# Reading a gap from a weight

In a nearly free electron crystal, the lattice potential couples two plane waves at a zone boundary and opens a gap $2|u|$, where $u$ is the coupling. A defect can do the same to two Bloch states. Take a two-dimensional model, a triangular lattice of Gaussian wells solved in plane waves, with one well in each three-well supercell deeper by $\delta$. $K$ is the supercell wavevector ($K_y$ fixed); $B_1$ and $B_2$ are supercell reciprocal vectors.

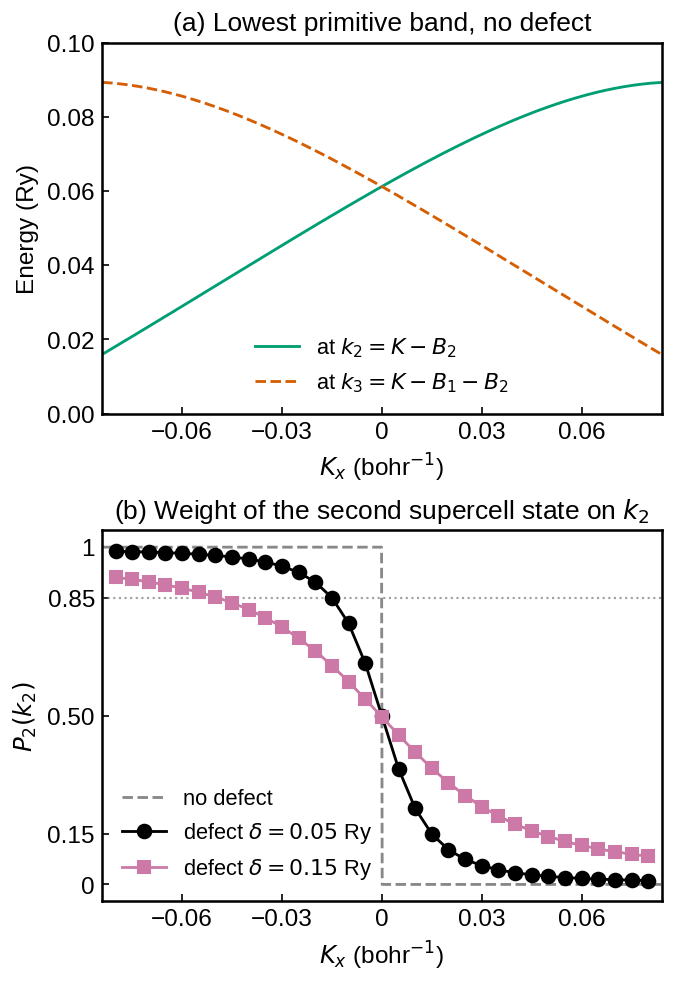

## What changes

The two plane waves share one crystal momentum. Here $k_2$ and $k_3$ are different primitive momenta, so mixing shows up in $P_2(k_2)$, the probability of finding $k_2$ in the second supercell state.

## What carries over

If only these two states mix, and $\Delta$ is the dashed energy minus the solid one in (a),

$$P_2(k_2)=\tfrac12\left[1+\frac{\Delta}{\sqrt{\Delta^2+4|u|^2}}\right].$$

$P_2=0.85$ gives $\Delta=1.96|u|$, almost the gap itself. Find where the black curve meets the dotted line, carry that $K_x$ up to (a), and measure between the bands: about 0.015 Ry. That estimates the splitting of supercell levels 2 and 3 at $K_x=0$. The pink curve gives roughly three times as much, as a coupling proportional to $\delta$ requires.